Appendix A. Cable and port parameters from the current of a charged-cable discharge

A.1 Model

A long network cable and its return conductor are modelled as a uniform lossless line of length ℓ, with inductance L′ and capacitance C′ per unit length. The impedance is Z₀ = √(L′/C′) and the one-way delay is T = ℓ√(L′C′), so the total capacitance is C = T/Z₀. The far end is open. The cable holds a uniform voltage V₀ > 0 and carries no current until t = 0, when it is connected instantaneously to a protected port. The port is a resistance R > 0, independent of current and polarity. Current counts as positive toward the port.

Write the line voltage as a + b and the current as (a − b)/Z₀, where the wave a travels toward the port and b away from it. Initially a = b = V₀/2. At the port, Ohm's law a + b = R(a − b)/Z₀ gives b = ρa, with

ρ = (R − Z₀)/(R + Z₀),

and a current 2a/(R + Z₀). At the open end the current vanishes, so b returns unchanged as a. The wave arriving at the port therefore equals V₀/2 for a time τ = 2T and is multiplied by ρ after each further round trip. For nτ < t < (n + 1)τ, with n = 0, 1, 2, …, the current is

Iₙ = V₀ρⁿ/(R + Z₀).  (A1)

Since |ρ| < 1, the geometric series for the net charge and the energy delivered to the port converge:

Q = τΣIₙ = τI₀/(1 − ρ) = V₀T/Z₀ = CV₀,
W = τRΣIₙ² = CV₀²/2.  (A2)

A.2 Data

The following readings Jₙ of the first six current steps are made for this exercise and rounded as data are.

n = 0: 12.2 A
n = 1: −10.2 A
n = 2: 8.7 A
n = 3: −7.5 A
n = 4: 6.2 A
n = 5: −5.5 A

Each has a random error of standard deviation σ = 0.1 A, rounding included. All share a relative probe-gain error ε of standard deviation 2%. The step duration is τ = 496 ± 4 ns, and a separate capacitance reading gives C = 2.68 ± 0.05 nF. All errors are taken as independent and Gaussian with zero mean, and are propagated to first order; ± denotes one standard deviation. The unknowns are T, Z₀, R and V₀.

A.3 Inversion

Multiplying V₀, Z₀ and R by a common factor leaves (A1) unchanged. The current record thus cannot fix these three separately, and the capacitance is needed to set their scale.

The alternating signs imply ρ < 0, that is, R < Z₀. Put ρ = −exp(−g) with g > 0. By (A1), the logarithms yₙ = ln(|Jₙ|/1 A) scatter about the straight line ln(I₀/1 A) − ng. Their random errors are σ/|Jₙ|, which gives least-squares weights wₙ = Jₙ²/σ². With sums over the six readings, define

S = Σwₙ,  m = Σwₙn/S,  D = Σwₙ(n − m)².

Minimising χ² = Σwₙ[yₙ − Y + (n − m)g]² with respect to Y and g gives

Y = Σwₙyₙ/S,  g = −Σwₙ(n − m)yₙ/D,  I₀ = exp(Y + mg) × 1 A.  (A3)

The data yield m = 1.61, g = 0.163 and I₀ = 12.1 A. The minimum χ² = 5.4 lies within one standard deviation, √8, of the mean 4 for four degrees of freedom.

Solving the definition of ρ for R and using (A2) gives

Z₀ = τ/(2C),  R = Z₀ tanh(g/2),
Q = τI₀/[1 + exp(−g)],  V₀ = Q/C,  W = Q²/(2C).  (A4)

A.4 Propagation of errors

Errors in the weights multiply residuals and so enter at second order. By (A3), the random errors give Y the variance 1/S and g the variance 1/D. Their covariance vanishes because Σwₙ(n − m) = 0. For the same reason the gain error, which adds ε to every yₙ, shifts Y by ε and leaves g unchanged.

Let δY denote the random part of the error in Y. Logarithmic differentiation of (A4) gives

δZ₀/Z₀ = δτ/τ − δC/C,
δR/R = δZ₀/Z₀ + δg/sinh g,
δQ/Q = δτ/τ + ε + δY + κδg,
δV₀/V₀ = δQ/Q − δC/C,
δW/W = 2δQ/Q − δC/C,

where κ = m + 1/[exp(g) + 1] = 2.07. The terms within each line are independent. Writing u(x) for the relative standard deviation of x, and s for the standard deviation of ε,

u(Z₀)² = u(τ)² + u(C)²,
u(R)² = u(Z₀)² + 1/(D sinh²g),
u(Q)² = u(τ)² + s² + 1/S + κ²/D,
u(V₀)² = u(Q)² + u(C)²,
u(W)² = 4u(Q)² + u(C)².  (A5)

A.5 Results

Equations (A4) and (A5) give, for the model,

T = 248 ± 2 ns,
Z₀ = 92.5 ± 1.9 Ω,
R = 7.51 ± 0.21 Ω,
V₀ = 1.21 ± 0.04 kV,
Q = 3.25 ± 0.07 μC,
W = 1.97 ± 0.10 mJ.

The probe gain accounts for 76% of the variance of Q and does not affect Z₀ or R. These two share the factor τ/C and have the correlation coefficient u(Z₀)/u(R) = 0.74.

The error in g enters δR/R with the factor 1/sinh g = (Z₀² − R²)/(2RZ₀), here 6.1, which grows without bound as R/Z₀ → 0. The first two steps alone would give g = ln|J₀/J₁|, with standard deviation σ√(1/J₀² + 1/J₁²) = 0.013, against 1/√D = 0.0030 from all six. At the fitted g, using six steps instead of two lowers the contribution of the current readings to u(R) from 7.8% to 1.8%.

The plot below shows this contribution against R/Z₀ for two and for six steps, with the currents taken from (A1) at fixed I₀ = 12.1 A and σ = 0.1 A. Both curves rise as R/Z₀ becomes small. At the fitted R/Z₀ = 0.081, the two-step contribution would dominate u(R), whereas the six-step contribution lies just below the u(Z₀) = 2.0% that comes from τ and C.

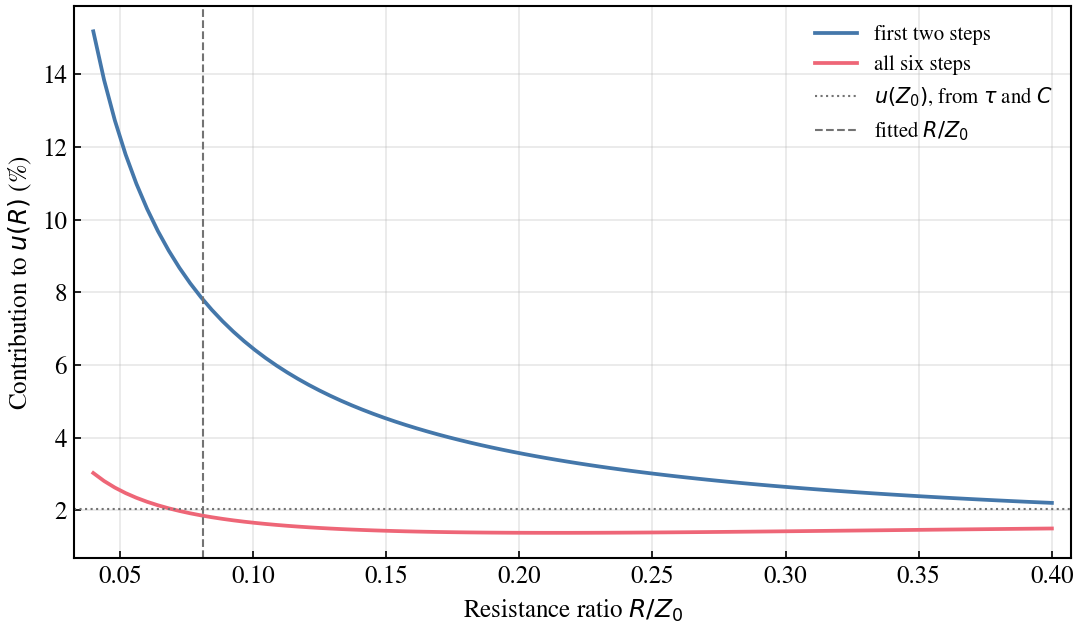

